\section*{What the coupled-states approximation leaves out}

\subsection*{The centrifugal matrix}

A structureless particle collides with a rigid symmetric top. The reduced mass is $\mu$, and $\mathbf R$ points from the centre of mass of the top to the particle. The top has the levels
\begin{equation}
\varepsilon_{jK}=Bj(j+1)+(C-B)K^2 ,
\label{levels}
\end{equation}
where $K$ is the projection of its angular momentum $\mathbf j$ on its symmetry axis, in units of $\hbar$. The total angular momentum $\mathbf J=\mathbf l+\mathbf j$ is conserved. The helicity basis is labelled by $J$, $j$, $K$ and the projection $\Omega$ of $\mathbf j$ on $\mathbf R$. The orbital angular momentum $\mathbf l$ is perpendicular to $\mathbf R$, so $\Omega$ is also the projection of $\mathbf J$, and $|\Omega|\le\min(J,j)$.

Write the wavefunction as $u/R$. At total energy $E$ the vector $u$ of radial functions obeys
\begin{equation}
\left[-\frac{d^2}{dR^2}+\frac{\hat L}{R^2}+\frac{2\mu}{\hbar^2}V-\hat k^2\right]u=0,
\qquad \hat L=\frac{\mathbf l^2}{\hbar^2},
\label{coupled}
\end{equation}
where $\hat k^2$ is diagonal with elements $2\mu(E-\varepsilon_{jK})/\hbar^2$. The interaction $V$ depends on $R$ and on the direction of $\mathbf R$ in the frame of the top. Turning the top about $\mathbf R$ changes neither, so $V$ is diagonal in $\Omega$.

\paragraph{Predict.} Expand $\mathbf l^2=\mathbf J^2+\mathbf j^2-2\,\mathbf J\cdot\mathbf j$. Which part can change $\Omega$?

\medskip
The components along $\mathbf R$ contribute $-2\Omega^2$ to $\hat L$. The transverse components form ladder operators, which shift $\Omega$ by one. With phases that make the ladder elements positive,
\begin{equation}
\langle\Omega|\hat L|\Omega\rangle=J(J+1)+j(j+1)-2\Omega^2 ,
\label{diag}
\end{equation}
\begin{equation}
\langle\Omega\pm1|\hat L|\Omega\rangle=-\sqrt{J(J+1)-\Omega(\Omega\pm1)}\,\sqrt{j(j+1)-\Omega(\Omega\pm1)} .
\label{off}
\end{equation}
The elements \eqref{off} are the Coriolis coupling. The eigenvalues of this matrix are $l(l+1)$ with $l=|J-j|,\dots,J+j$, and angular-momentum coupling gives the weights of its eigenvectors as squared $3j$ symbols:
\begin{equation}
|\langle l|\Omega\rangle|^2=(2l+1)\begin{pmatrix}j&J&l\\ \Omega&-\Omega&0\end{pmatrix}^2 .
\label{overlap}
\end{equation}

\subsection*{Where the assumption enters}

Let $T=1-S$, with $S$ the flux-normalised scattering matrix, and let primes mark the exit channel. For entrance wavenumber $k$, the cross section averaged over the entrance projections is
\begin{equation}
\sigma=\frac{\pi}{k^2(2j+1)}\sum_J(2J+1)\sum_{l,l'}|T^J_{l'l}|^2 .
\label{sigma}
\end{equation}
The coupled-states (CS) assumption is that $\hat L$ in \eqref{coupled} may be replaced in every channel by $\bar l(\bar l+1)$ times the unit matrix. We take $\bar l$ equal to the entrance value of $l$.

\paragraph{Predict.} After this replacement, where do $J$ and $\Omega$ still appear in the equations?

\medskip
No term couples different $\Omega$, and no matrix element contains $J$. The equations fall into blocks with transition amplitudes $T^{\bar l\Omega}$. Up to a phase that depends on $l$ and $l'$,
\begin{equation}
T^J_{l'l}=\sum_\Omega\langle l'|\Omega\rangle\,T^{\bar l\Omega}\,\langle\Omega|l\rangle ,\qquad \bar l=l .
\end{equation}
In \eqref{sigma}, completeness of the states $|l'\rangle$ removes the cross terms between different $\Omega$. Orthogonality of the $3j$ symbols then gives $\sum_J(2J+1)|\langle l|\Omega\rangle|^2=2l+1$, and so
\begin{equation}
\sigma_{\rm CS}=\frac{\pi}{k^2(2j+1)}\sum_{\bar l,\Omega}(2\bar l+1)\,|T^{\bar l\Omega}|^2 .
\label{cs}
\end{equation}
The replacement of $\hat L$ is the single approximation between \eqref{coupled} and \eqref{cs}.

\subsection*{What the replacement discards}

From here on the top starts in its ground level, $j=K=0$. Then $\Omega=0$ and $\bar l=l=J$, so the replacement leaves the entrance channel unchanged. Acting once, $V$ carries this channel into the $\Omega=0$ state of an exit level $(j',K')$.

\paragraph{Predict.} What are the mean and the variance of $\hat L$ in that state?

\medskip
The mean is the diagonal element \eqref{diag}. The variance is the sum of the squares of the two Coriolis elements \eqref{off} that lead out of $\Omega=0$. With $L_J=J(J+1)$,
\begin{equation}
\langle\hat L\rangle-L_J=j'(j'+1),\qquad
\langle\hat L^2\rangle-\langle\hat L\rangle^2=2L_J\,j'(j'+1).
\label{moments}
\end{equation}
The CS assumption sets both to zero. By \eqref{overlap}, the state is spread over exit orbital quantum numbers with the weights
\begin{equation}
w_{l'}=(2l'+1)\begin{pmatrix}j'&J&l'\\0&0&0\end{pmatrix}^2,\qquad \sum_{l'}w_{l'}=1 ,
\label{weights}
\end{equation}
and each $l'$ meets its own centrifugal barrier. In \eqref{cs} all of them meet the barrier of $l'=J$.

\subsection*{A model solved with and without the assumption}

To model para-H$_2$ + NH$_3$, hold H$_2$ in its spherically symmetric rotational ground state, so that it is the structureless particle, and treat NH$_3$ as a rigid top with a threefold axis. Assume that the interaction is an impenetrable wall at
\begin{equation}
R=a+d\,f(\theta,\phi),
\end{equation}
with $V=0$ outside. Here $\theta$ and $\phi$ give the direction of $\mathbf R$ in the frame of the top, and $f$ is a real spherical harmonic of degree $j'$ and order $K'$, scaled to unit mean square. Two choices with threefold symmetry are $f=\sqrt3\cos\theta$, for $(j',K')=(1,0)$, and $f=\sqrt{35/8}\,\sin^3\theta\cos3\phi$, for $(3,3)$.

We work to first order in $d$ in the amplitude. The condition that $u$ vanish on the wall becomes
\begin{equation}
u(a)+d\,f\,\frac{du}{dR}(a)=0 .
\label{wall}
\end{equation}
Multiplying the entrance state by $f$ produces a normalised state of the level $(j',K')$ with the same $J$ and with $\Omega=0$. The matrix element of $f$ leading to the exit channel $l'$ is therefore $\langle l'|\Omega=0\rangle$, whose square is $w_{l'}$.

Let the exit channel be open, with wavenumber $k'<k$, and put $x=ka$ and $x'=k'a$. Outside the wall the solutions are the Riccati--Hankel functions $h_l^\pm(z)$. They tend to $\exp[\pm i(z-l\pi/2)]$ at large $z$ and have the Wronskian $h^-\,dh^+/dz-h^+\,dh^-/dz=2i$. At $d=0$ the entrance function is
\begin{equation}
u_0=h_J^-(kR)-\frac{h_J^-(x)}{h_J^+(x)}\,h_J^+(kR),
\qquad \frac{du_0}{dR}(a)=-\frac{2ik}{h_J^+(x)} .
\end{equation}

\paragraph{Predict.} The exit function is the outgoing wave $-\sqrt{k/k'}\,S_{l'J}\,h^+_{l'}(k'R)$. Insert it in \eqref{wall}. Through which factors does $S_{l'J}$ depend on $l'$?

\medskip
The exit component of \eqref{wall} gives
\begin{equation}
S_{l'J}=-\frac{2id\sqrt{kk'}\,\langle l'|\Omega=0\rangle}{h_J^+(x)\,h_{l'}^+(x')},
\qquad |S_{l'J}|^2=4kk'd^2\,p_J\,w_{l'}\,q_{l'} ,
\label{amplitude}
\end{equation}
with the barrier penetration factors $p_l=|h_l^+(x)|^{-2}$ and $q_l=|h_l^+(x')|^{-2}$. These follow from the finite series
\begin{equation}
|h_l^+(z)|^2=\sum_{m=0}^{l}\frac{(2m)!}{4^m(m!)^2}\,\frac{(l+m)!}{(l-m)!}\,\frac1{z^{2m}} .
\label{series}
\end{equation}
Inserting \eqref{amplitude} in \eqref{sigma} gives the cross section with the whole centrifugal matrix retained:
\begin{equation}
\sigma=4\pi d^2\,\frac{k'}{k}\sum_J(2J+1)\,p_J\sum_{l'}w_{l'}q_{l'} .
\label{full}
\end{equation}
In the CS block the exit wave is $h_J^+(k'R)$ and the matrix element of $f$ is one, so the same steps and \eqref{cs} give
\begin{equation}
\sigma_{\rm CS}=4\pi d^2\,\frac{k'}{k}\sum_J(2J+1)\,p_J\,q_J .
\label{csmodel}
\end{equation}
The assumption has replaced the average of $q_{l'}$ by its value at $l'=J$. The relative correction $\eta=\sigma/\sigma_{\rm CS}-1$ is independent of $d$ at this order.

\subsection*{The first correction}

The weights \eqref{weights} are the coefficients in the product formula for Legendre polynomials, $P_{j'}(t)P_J(t)=\sum_{l'}w_{l'}P_{l'}(t)$. For $j'=1$ this is the recurrence $(2J+1)\,tP_J=(J+1)P_{J+1}+JP_{J-1}$. The average of $q$ for $j'=1$ is thus $q_J+(Dq)_J$, where $D$ is the second-difference operator
\begin{equation}
(Dq)_J=\frac{(J+1)(q_{J+1}-q_J)-J(q_J-q_{J-1})}{2J+1} .
\label{D}
\end{equation}

\paragraph{Predict.} Multiplication by $t$ acts on the index of $P_J$ as $1+D$ acts on the index of $q_J$. What operator performs the average for general $j'$?

\medskip
The correspondence carries over to every polynomial in $t$, so the operator is $P_{j'}(1+D)$. The Taylor expansion of $P_{j'}$ about $t=1$ gives
\begin{equation}
\sum_{l'}w_{l'}q_{l'}=\sum_{n=0}^{j'}\frac{(j'+n)!}{2^n(n!)^2(j'-n)!}\,(D^nq)_J
=q_J+\frac{j'(j'+1)}2\,(Dq)_J+\dots
\label{expansion}
\end{equation}
The term $n=0$ is the CS result, and the term $n=1$ is the first correction. For $j'=1$ the series ends there; for $j'=3$ the whole operator is $1+6D+\frac{15}2D^2+\frac52D^3$.

To connect this with the matrix, apply $D$ to the sequences $L_l-L_J$ and $(L_l-L_J)^2$ at $l=J$. The results are $2$ and $4(L_J+1)$. After multiplication by $j'(j'+1)/2$ they reproduce the mean shift in \eqref{moments} and the part of the mean square that grows with $J$, which is the Coriolis variance. The first correction therefore contains both the diagonal shift and the Coriolis coupling.

\paragraph{Predict.} Insert \eqref{expansion} in \eqref{full} and sum by parts. Does the first correction raise or lower the cross section?

\medskip
The factor $2J+1$ cancels the denominator of \eqref{D}. Shifting the index in the second term of the numerator leaves a product of first differences, and the term linear in $D$ contributes to $\eta$ the amount
\begin{equation}
\eta_1=-\frac{j'(j'+1)}2\;
\frac{\sum_J(J+1)(p_{J+1}-p_J)(q_{J+1}-q_J)}{\sum_J(2J+1)\,p_Jq_J} .
\label{eta}
\end{equation}
The series \eqref{series} has positive terms and increases with $l$, so both $p_l$ and $q_l$ decrease. Every product of differences is positive, and $\eta_1<0$: the first correction lowers the cross section of the model.

\paragraph{Predict.} How does $\eta_1$ scale when many partial waves contribute?

\medskip
Let $x\to\infty$ at fixed $r=k'/k<1$, and put $L=l(l+1)$. In \eqref{series} the ratio $(l+m)!/(l-m)!$ approaches $L^m$. The resulting binomial series sums to $(1-L/z^2)^{-1/2}$ for $L<z^2$ and diverges otherwise. Hence $p\to(1-L/x^2)^{1/2}$ and $q\to(1-L/x'^2)^{1/2}$, each vanishing beyond its zero. Neighbouring values of $L$ differ by $2(J+1)$, so the sums in \eqref{eta} become integrals:
\begin{equation}
\eta_1\simeq\eta_\infty=-j'(j'+1)\,
\frac{\int_0^{x'^2}L\,(dp/dL)(dq/dL)\,dL}{\int_0^{x'^2}p\,q\,dL} .
\end{equation}
Carrying them out gives
\begin{equation}
\eta_\infty=-\frac{j'(j'+1)}{x^2}\,
\frac{(1+r^2)\Lambda-2r}{2r(1+r^2)-(1-r^2)^2\Lambda},
\qquad \Lambda=\ln\frac{1+r}{1-r} .
\label{large}
\end{equation}
At fixed $r$ the correction scales as $j'(j'+1)/(ka)^2$. Since $k^2=2\mu E/\hbar^2$, it grows in inverse proportion to the reduced mass at given $E$, $a$ and level spacing.

\subsection*{Size for para-H$_2$ + NH$_3$}

Take masses of 2.016 amu and 17.031 amu, so that $\mu=1.80$ amu. Assume, as parameters of the model, a wall radius $a=3$~\AA{} and rotational constants $B=1.25$ meV and $C=0.75$ meV. By \eqref{levels} the level $(3,3)$ then lies 10.5 meV above the ground level, and the level $(1,0)$ lies 2.5 meV above it.

For excitation of $(3,3)$, the table gives $\eta_1$ from \eqref{eta}, the complete correction $\eta$ from \eqref{full} and \eqref{csmodel}, and the limiting form $\eta_\infty$ from \eqref{large}.

\begin{center}
\begin{tabular}{rrrrrrr}
\hline
$E$ (meV) & $x$ & $x'$ & $\sigma_{\rm CS}/4\pi d^2$ & $\eta_1$ (\%) & $\eta$ (\%) & $\eta_\infty$ (\%)\\
\hline
15 & 10.8 & 5.91 & 16.3 & $-6.99$ & $-7.13$ & $-6.32$\\
30 & 15.3 & 12.3 & 78.6 & $-4.71$ & $-4.66$ & $-4.47$\\
60 & 21.6 & 19.6 & 200 & $-2.75$ & $-2.70$ & $-2.98$\\
\hline
\end{tabular}
\end{center}

At these three energies the correction is negative, lies between one and ten per cent in magnitude, and shrinks as the energy rises. The terms in $D^2$ and $D^3$, which make up $\eta-\eta_1$, together amount to less than a tenth of $\eta_1$. For excitation of $(1,0)$ at 30 meV, where $\eta=\eta_1$, the correction is smaller than for $(3,3)$ at the same energy: it is $-0.84$ per cent.

The relative correction to $\sigma_{\rm CS}$ is plotted against $E$ for both exit levels at $a=3$~\AA{}, with curves for the limiting form \eqref{large} and points for the complete $\eta$. Both curves are negative and shrink in magnitude as the energy rises, and the correction is larger for $(3,3)$ throughout. The limiting form lies close to the three points for $(3,3)$, but overestimates the magnitude for $(1,0)$ at 30 meV.

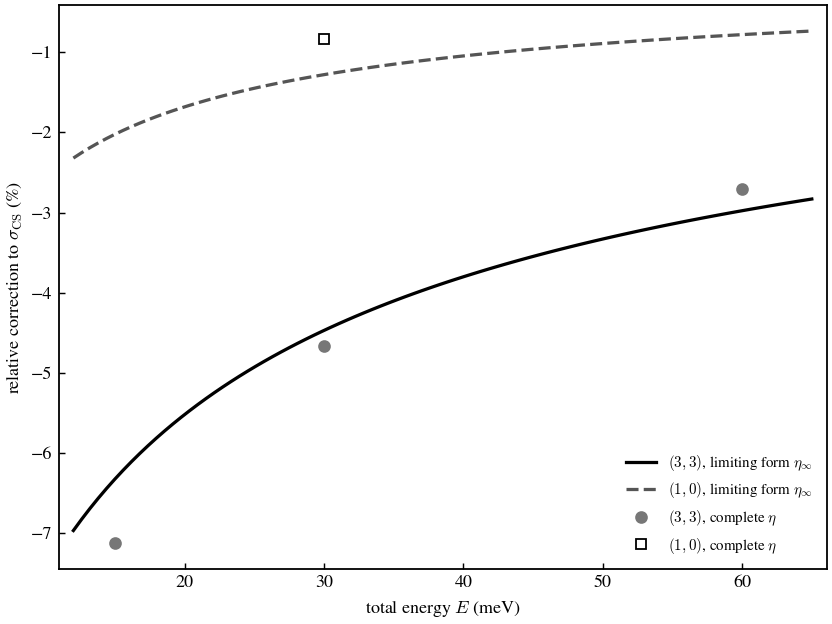

\paragraph{Predict.} Is each partial wave as well described as the summed cross section?

\medskip
The ratio of the full to the CS probability at given $J$ is $\sum_{l'}w_{l'}q_{l'}/q_J$. For $(3,3)$ at 15 meV it is 0.73 at $J=4$ and 4.1 at $J=8$. These departures from one have opposite signs, and each exceeds $|\eta|$. To see why they offset each other, note that $(2J+1)w_{l'}$ is symmetric in $J$ and $l'$ by \eqref{weights}, so that
\begin{equation}
\sum_J(2J+1)\sum_{l'}w_{l'}q_{l'}=\sum_{l'}(2l'+1)\,q_{l'} .
\end{equation}
The discarded parts of $\hat L$ redistribute the exit penetration factor among the partial waves and conserve its weighted sum. A net correction remains because the entrance factor $p_J$ varies with $J$, as the differences in \eqref{eta} display.

Equation \eqref{eta} and these numbers belong to the model defined by the premises used: a rigid top starting in its ground level, H$_2$ held in its rotational ground state, an impenetrable wall, an open exit channel, the choice $\bar l=l$, and an amplitude of first order in $d$.